Dear colleague,

Will your Curie–Weiss magnet relax faster or slower if you add spins, cool it, apply a field or change the flip rule, and by how much?

**Model.** Take an odd number $N$ of spins, $k$ of them up, with magnetisation $m=2k/N-1$ and energy $E=-N(Jm^2/2+hm)$. Write $\beta=1/k_BT$, $b=\beta J>1$ and $x=\beta h\ge0$. Each step picks a random spin and flips it with the heat-bath probability $1/(1+e^{\beta\Delta E})$. Then $k$ is a reversible Markov chain with transition matrix $P$ and equilibrium weights $\pi_k\propto\binom Nk e^{-\beta E}$. Its relaxation time, in steps, is $\tau=1/(1-\lambda_2)$, where $\lambda_2$ is the second-largest eigenvalue of $P$.

Define the flux out of a set $S$ and the conductance by

$$Q(S,S^c)=\sum_{k\in S,\,l\notin S}\pi_kP_{kl},\qquad \Phi=\min_{0<\pi(S)\le1/2}\frac{Q(S,S^c)}{\pi(S)}.$$

Cheeger's inequalities, $\Phi^2/2\le1-\lambda_2\le2\Phi$, give

$$\frac1{2\Phi}\le\tau\le\frac2{\Phi^2}.$$

**Reasoning.** By Stirling's formula, $\pi_k\propto e^{-Nf(m)+O(\ln N)}$, with

$$f=-\frac{bm^2}2-xm+\frac{1+m}2\ln(1+m)+\frac{1-m}2\ln(1-m),$$

which is stationary where $m=\tanh(bm+x)$. Let the field be weak enough to leave two wells, and let $S$ be the negative well up to the barrier top, so that $\pi(S)\le1/2$. Single flips leave $S$ through its last state, hence $\Phi\le\pi_{\rm top}/\pi_{\rm bottom}$ and

$$\tau\ge e^{B-O(\ln N)},\qquad B=\beta\Delta F=N[f(m_{\rm top})-f(m_{\rm bottom})].$$

I therefore estimate that a change multiplies $\tau$ by $e^{\delta B}$. Because $f$ is stationary at both points, their displacements drop out of $\delta B$ to first order.

Start from the assumed values $N$ = 31 and $b$ = 1.6, at zero field. The top lies at $m=0$ and the wells at $\pm m_0$, with $m_0$ = 0.891 and $B$ = 4.76.

- **More spins: slower.** The barrier is extensive, so $\delta B=B\,\delta N/N$.
- **Cooling: slower.** The wells deepen while $f(0)$ stays fixed, so $\delta B=Nm_0^2\,\delta b/2$.
- **A field: faster.** The negative well rises, so $\delta B=-Nm_0x$.
- **Metropolis acceptance, $\min(1,e^{-\beta\Delta E})$: faster.** Here $B$ is unchanged, but the central flip has $\Delta E=0$ and its acceptance doubles. So does the central flux, and I estimate that $\tau$ halves.

**Calculation.** A union of separated intervals has a flux-to-weight ratio no smaller than that of its best interval. An interval's flux is the sum over its bounding cuts, whose lighter sides together weigh at least as much as the interval. Single cuts therefore suffice:

$$\Phi=\min_k\frac{\pi_kP_{k,k+1}}{\min(\pi_{\le k},\pi_{>k})}.$$

The starting model has $\Phi_0$ = 2.51 × 10⁻⁴, which confines its relaxation time between 2000 and 3.18 × 10⁷ steps. Diagonalising $P$ gives $\tau_0$ = 1.98 × 10⁴ steps. Making one change at a time gives the following factors, of which $\Phi_0/\Phi$ is the shift of the lower bound.

| Change | Estimate | $\Phi_0/\Phi$ | $\tau/\tau_0$ |
|---|---|---|---|
| $N$ raised to 51 | 21.5 | 27.5 | 34.1 |
| $b$ raised to 1.8 | 11.7 | 12.2 | 10.4 |
| $x$ raised to 0.05 | 0.251 | 0.287 | 0.539 |
| Metropolis rule | 1/2 | 0.533 | 0.649 |

All four signs are as predicted, and each estimate lies within a factor of three of the calculated ratio.

In each row the new Cheeger interval overlaps the old one, so the inequalities alone do not settle the sign. For a large enough increase in $N$ they do. At $N$ = 101 the central cut gives $\tau\ge$ 1.67 × 10⁸ steps, above the starting upper bound, so you can conclude that this magnet is slower without diagonalising anything.

The plot below shows both Cheeger bounds against $N$ at $b$ = 1.6 and zero field, taken from the central cut and interpolated between odd $N$, with the barrier estimate and the diagonalised times at $N$ = 31 and 51. The estimate runs nearly parallel to the lower bound, while the upper bound climbs about twice as steeply on the logarithmic scale. Once the lower bound rises above the horizontal line, the starting upper bound, the inequalities alone prove that the magnet is slower.

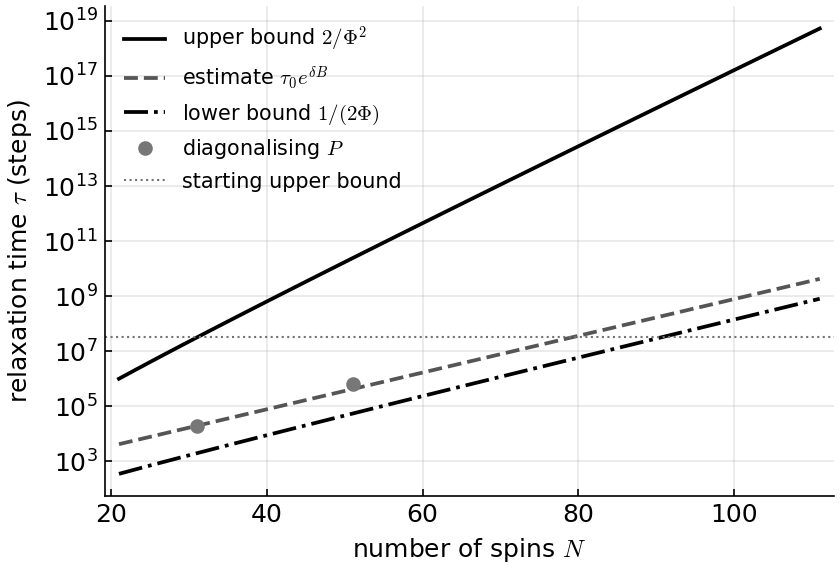

